# Equilibrium stripe width in a thick film with perpendicular magnetisation

I want the width of parallel stripe domains in a film whose magnetisation points along the film normal. Wide stripes cost magnetostatic energy at the surfaces, and narrow stripes cost wall energy. I first calculate the magnetostatic energy for any ratio of thickness to width, then take the thick-film limit and minimise.

## Premises and conventions

- The film fills $-t/2<z<t/2$ and is unbounded in $x$ and $y$. The stripes run along $y$, and each has width $w$, so the period along $x$ is $2w$.
- The magnetisation is rigid: $\mathbf M=M(x)\,\hat{\mathbf z}$, with $M=+M_s$ for $0<x<w$ and $M=-M_s$ for $-w<x<0$, repeated periodically.
- The walls are planes of zero thickness, perpendicular to the film, with energy $\sigma$ per unit wall area. This $\sigma$ does not depend on $w$ or $t$.
- There is no applied field.
- I use SI units with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$. The demagnetising field is $\mathbf H=-\nabla U$, so $\nabla^2U=\nabla\cdot\mathbf M$.
- $E$ denotes energy per unit film area, with both surfaces counted.

## 1. The charges sit on the two surfaces

Inside the film $\nabla\cdot\mathbf M=\partial M(x)/\partial z=0$. At a wall the normal is $\hat{\mathbf x}$, and $\mathbf M\cdot\hat{\mathbf x}=0$, so the walls carry no charge either. What remains is the surface charge density $\mathbf M\cdot\mathbf n$, which equals $+M(x)$ on the top surface and $-M(x)$ on the bottom one.

The magnetostatic self-energy is $-\tfrac{\mu_0}{2}\int\mathbf M\cdot\mathbf H\,dV$. Here $\mathbf M\cdot\mathbf H=-M(x)\,\partial U/\partial z$, and $M$ does not depend on $z$. I can therefore integrate over $z$ directly. With $\langle\cdot\rangle$ for the average over one period in $x$,

$$E_m=\frac{\mu_0}{2}\Big\langle M(x)\,\big[U(x,t/2)-U(x,-t/2)\big]\Big\rangle .$$

The charge distribution changes sign under $z\to-z$, hence so does $U$. The two terms in the bracket contribute equally:

$$E_m=\mu_0\big\langle M(x)\,U(x,t/2)\big\rangle. \tag{1}$$

## 2. Fourier components of the charge

$M(x)$ is odd, so it has a sine series with wave numbers $k_n=n\pi/w$. Its coefficients are

$$a_n=\frac{2}{w}\int_0^w M_s\sin\frac{n\pi x}{w}\,dx=\frac{2M_s}{n\pi}\,\big[1-(-1)^n\big].$$

They vanish for even $n$ and equal $4M_s/(n\pi)$ for odd $n$. Thus

$$M(x)=\sum_{n\ \mathrm{odd}}\frac{4M_s}{n\pi}\sin k_nx .$$

## 3. Potential of one component

Take a sheet at $z=z_0$ with charge density $a\sin kx$, $k>0$. I try

$$U=\frac{a}{2k}\,\sin(kx)\,e^{-k|z-z_0|}.$$

This function is continuous, decays away from the sheet, and satisfies Laplace's equation on either side, because the two second derivatives are $-k^2U$ and $+k^2U$. Just above the sheet $H_z=-\partial U/\partial z=\tfrac a2\sin kx$, and just below it $H_z=-\tfrac a2\sin kx$. The jump is $a\sin kx$, which is the required surface charge density. The trial function is therefore the potential of the sheet.

At the top surface, the top sheet contributes with its own sign and distance zero. The bottom sheet contributes with the opposite sign and distance $t$. Summing over components,

$$U(x,t/2)=\sum_{n\ \mathrm{odd}}\frac{a_n}{2k_n}\big(1-e^{-k_nt}\big)\sin k_nx. \tag{2}$$

## 4. Magnetostatic energy for any thickness

I insert (2) into (1). Different sine components are orthogonal over a period, and $\langle\sin^2k_nx\rangle=\tfrac12$, so

$$E_m=\mu_0\sum_{n\ \mathrm{odd}}\frac{a_n^2}{4k_n}\big(1-e^{-k_nt}\big).$$

With $a_n=4M_s/(n\pi)$ and $k_n=n\pi/w$,

$$\frac{a_n^2}{4k_n}=\frac{16M_s^2}{n^2\pi^2}\cdot\frac{w}{4n\pi}=\frac{4M_s^2w}{\pi^3n^3},$$

and therefore

$$E_m(w)=\frac{4\mu_0M_s^2w}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{1-e^{-n\pi t/w}}{n^3}. \tag{3}$$

**Check against the uniform film.** For $w\to\infty$ at fixed $t$, each factor $w(1-e^{-n\pi t/w})$ tends to $n\pi t$ and stays below it. The bounding series converges, so I may take the limit term by term:

$$E_m\to\frac{4\mu_0M_s^2t}{\pi^2}\sum_{n\ \mathrm{odd}}\frac1{n^2}=\frac{4\mu_0M_s^2t}{\pi^2}\cdot\frac{\pi^2}{8}=\frac{\mu_0M_s^2t}{2}.$$

This is the energy of a uniformly magnetised film, in which $\mathbf H=-\mathbf M$.

## 5. The same energy in real space

I repeat the calculation without a Fourier series, to check the prefactor and the sign of the exponential. Unit line charges at $x=2wm$, with $m$ running over all integers, and $z=0$ have the potential

$$g(x,z)=-\frac1{2\pi}\ln\left|2\sin\frac{\pi(x+iz)}{2w}\right|=-\frac{1}{4\pi}\ln\left[2\cosh\frac{\pi z}{w}-2\cos\frac{\pi x}{w}\right].$$

It is the real part of an analytic function away from the lines, hence harmonic there. Near each line it behaves as $-\tfrac1{2\pi}\ln r$ plus a smooth function, as a unit line charge requires. Terms of $g$ that do not depend on $x$ drop out below, because the stripes have zero mean charge on each surface.

The energy needs the correlation $\langle M(x)M(x-s)\rangle$. For $0\le s\le w$, a shift by $s$ makes the two factors differ in sign on a fraction $s/w$ of the period. The correlation is then $M_s^2(1-2s/w)$, and it is even in $s$. Equation (1) becomes, with $y=s/w$,

$$E_m=2\mu_0M_s^2w\int_0^1(1-2y)\,\big[g(wy,0)-g(wy,t)\big]\,dy,$$

or

$$E_m=\frac{\mu_0M_s^2w}{2\pi}\int_0^1(1-2y)\,\ln\frac{\cosh(\pi t/w)-\cos\pi y}{1-\cos\pi y}\,dy. \tag{4}$$

At $t=w/2$ the integral (4) gives $E_m/(\mu_0M_s^2w)=$ 0.108828, and the series (3) gives 0.108828.

## 6. Thick-film limit

Without the exponentials, the sum in (3) is the sum of inverse cubes over odd integers. I obtain it by removing the even terms from $\zeta(3)=\sum_{n\ge1}n^{-3}$:

$$\sum_{n\ \mathrm{odd}}\frac1{n^3}=\zeta(3)-\sum_{m\ge1}\frac1{(2m)^3}=\frac78\,\zeta(3).$$

I define

$$C=c\,\mu_0M_s^2,\qquad c=\frac{4}{\pi^3}\cdot\frac{7\zeta(3)}8=\frac{7\zeta(3)}{2\pi^3},$$

where $c=$ 0.1357. Half of this coefficient comes from each surface.

For every odd $n$ we have $0<e^{-n\pi t/w}\le e^{-\pi t/w}$. Equation (3) therefore lies between two bounds:

$$Cw\,\big(1-e^{-\pi t/w}\big)\le E_m(w)<Cw. \tag{5}$$

For $w/t\to0$ the ratio $E_m/(Cw)$ tends to 1. In this limit the magnetostatic energy is $Cw$: it is proportional to the stripe width and independent of the thickness.

## 7. Wall energy and minimum

There is one wall per distance $w$ along $x$. A length $L$ of wall along $y$ has area $tL$ and belongs to a film area $wL$. The wall energy per film area is thus $\sigma t/w$, and the thick-film energy is

$$E(w)=Cw+\frac{\sigma t}{w}. \tag{6}$$

Completing the square gives

$$E(w)=2\sqrt{C\sigma t}+\left(\sqrt{Cw}-\sqrt{\frac{\sigma t}{w}}\right)^2 .$$

The squared term is never negative, and it vanishes for one positive width, the one with $Cw=\sigma t/w$. I call it $w_0$:

$$\boxed{\,w_0=\sqrt{\frac{\sigma t}{c\,\mu_0M_s^2}}\,,\qquad c=\frac{7\zeta(3)}{2\pi^3}\,} \tag{7}$$

At this width the surface charges and the walls contribute equal energies, and the total is $E(w_0)=2\sqrt{C\sigma t}=2\sigma t/w_0$. For fixed $\sigma$ and $M_s$ the width grows as $\sqrt t$, so $w_0/t$ falls as $1/\sqrt t$. A sufficiently thick film therefore satisfies $w_0\ll t$.

## 8. The minimum with coupled surfaces

Equation (6) leaves out the exponentials of (3). I now restore them and locate the minimum of $E_m(w)+\sigma t/w$.

With $x_n=n\pi t/w$,

$$\frac{d}{dw}\Big[w\big(1-e^{-x_n}\big)\Big]=1-(1+x_n)e^{-x_n}.$$

This lies between 0 and 1, so the differentiated series is dominated by $\sum n^{-3}$ and I may differentiate (3) term by term. The derivative of the total energy is

$$\frac{d}{dw}\left(E_m+\frac{\sigma t}{w}\right)=\frac{h(w)-\sigma t}{w^2},\qquad h(w)=\frac{4\mu_0M_s^2w^2}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{1-(1+x_n)e^{-x_n}}{n^3}. \tag{8}$$

To see how $h$ varies, I use

$$\frac{1-(1+x)e^{-x}}{x^2}=\int_0^1s\,e^{-sx}\,ds\equiv J(x),$$

and $w^2x_n^2=n^2\pi^2t^2$, which give

$$h(w)=\frac{4\mu_0M_s^2t^2}{\pi}\sum_{n\ \mathrm{odd}}\frac{J(n\pi t/w)}{n}.$$

$J(x)$ decreases strictly with $x$, so $h(w)$ increases strictly with $w$. Its end values follow from two observations:

- From (8), $h(w)<Cw^2$, so $h\to0$ for $w\to0$.
- For $w\to\infty$ each $J$ tends to $\tfrac12$. The sum in $h$ then eventually exceeds any number below any chosen partial sum of $\tfrac12\sum_{n\ \mathrm{odd}}1/n$. These partial sums grow without bound, so $h\to\infty$.

Hence $h(w)=\sigma t$ has one solution $w_*$. The derivative (8) is negative below $w_*$ and positive above it, so $w_*$ is the global minimum of the stripe energy at any thickness. Beyond $w_*$ the energy rises towards the uniform-film value $\mu_0M_s^2t/2$, so the stripes at $w_*$ have lower energy than the uniform film.

It remains to compare $w_*$ with $w_0$. The function $(1+x)e^{-x}$ has derivative $-xe^{-x}<0$, so its largest value in the sum belongs to $n=1$. This gives

$$Cw^2\left[1-\left(1+\frac{\pi t}{w}\right)e^{-\pi t/w}\right]\le h(w)<Cw^2. \tag{9}$$

The upper bound at $w=w_0$ reads $h(w_0)<Cw_0^2=\sigma t$, and therefore $w_*>w_0$. For the other side I take $w_1=(1+\epsilon)w_0$ with $\epsilon>0$. By the lower bound in (9), $h(w_1)>\sigma t$ holds whenever

$$(1+\epsilon)^2\left[1-\left(1+\frac{\pi t}{w_1}\right)e^{-\pi t/w_1}\right]>1, \tag{10}$$

and then $w_0<w_*<(1+\epsilon)w_0$. For any fixed $\epsilon$, condition (10) is met once $t/w_0$ is large enough, since the bracket tends to 1. This proves $w_*/w_0\to1$ for $w_0/t\to0$, so (7) is the thick-film limit of the full stripe model.

## 9. Numerical illustration: a garnet film

I take a model film of the bismuth-substituted iron garnet kind with thickness $t=$ 50 µm. I assume a saturation magnetisation $M_s=$ 5 × 10⁴ A/m and a wall energy $\sigma=$ 2 × 10⁻⁴ J/m². The numbers below belong to this model film.

The magnetostatic energy scale is $\mu_0M_s^2=$ 3140 J/m³, and the wall term has $\sigma t=$ 1.00 × 10⁻⁸ J/m. Equation (7) then gives a stripe width $w_0=$ 4.84 µm, which is a stripe period of 9.69 µm.

The thickness is 10.3 times the stripe width. By (5), the coupling between the surfaces lowers the magnetostatic energy at $w_0$ by at most a fraction $e^{-\pi t/w_0}=$ 8.2 × 10⁻¹⁵. Condition (10) is satisfied with $\epsilon=$ 10⁻⁶, so the minimum $w_*$ of the full stripe energy exceeds $w_0$ by less than this fraction of $w_0$.

The thick-film energy at the minimum is $2\sigma t/w_0=$ 0.00413 J/m², against $\mu_0M_s^2t/2=$ 0.0785 J/m² for the same film magnetised uniformly along its normal. In this model the stripes reduce the energy to a fraction 0.0526 of the uniform value.

The minimisation of $E_m(w)+\sigma t/w$ in section 8 is plotted here for the model film, together with the thick-film energy (6), at fixed $t=$ 50 µm, $M_s=$ 5 × 10⁴ A/m and $\sigma=$ 2 × 10⁻⁴ J/m². The two curves coincide around their minimum at $w_0$ and separate visibly only when the stripes are about as wide as the film is thick. Beyond that the full energy levels off towards the uniform-film value, while the thick-film energy keeps rising and crosses it.

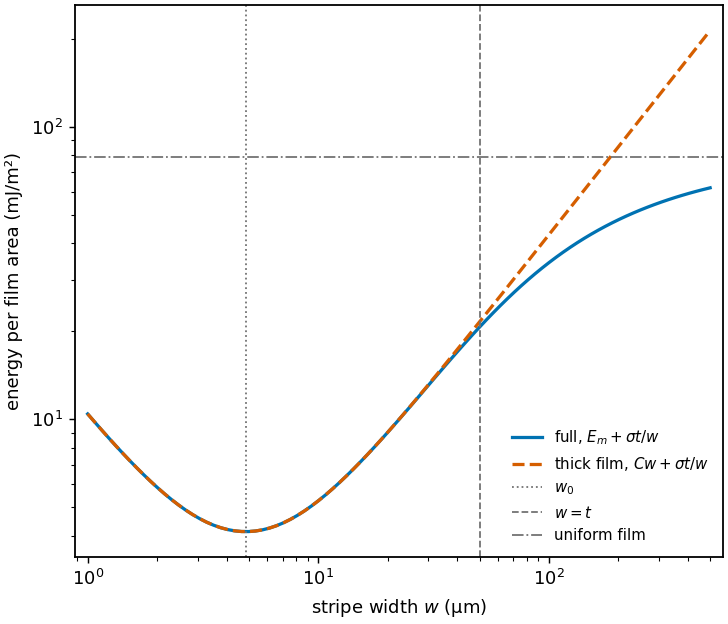

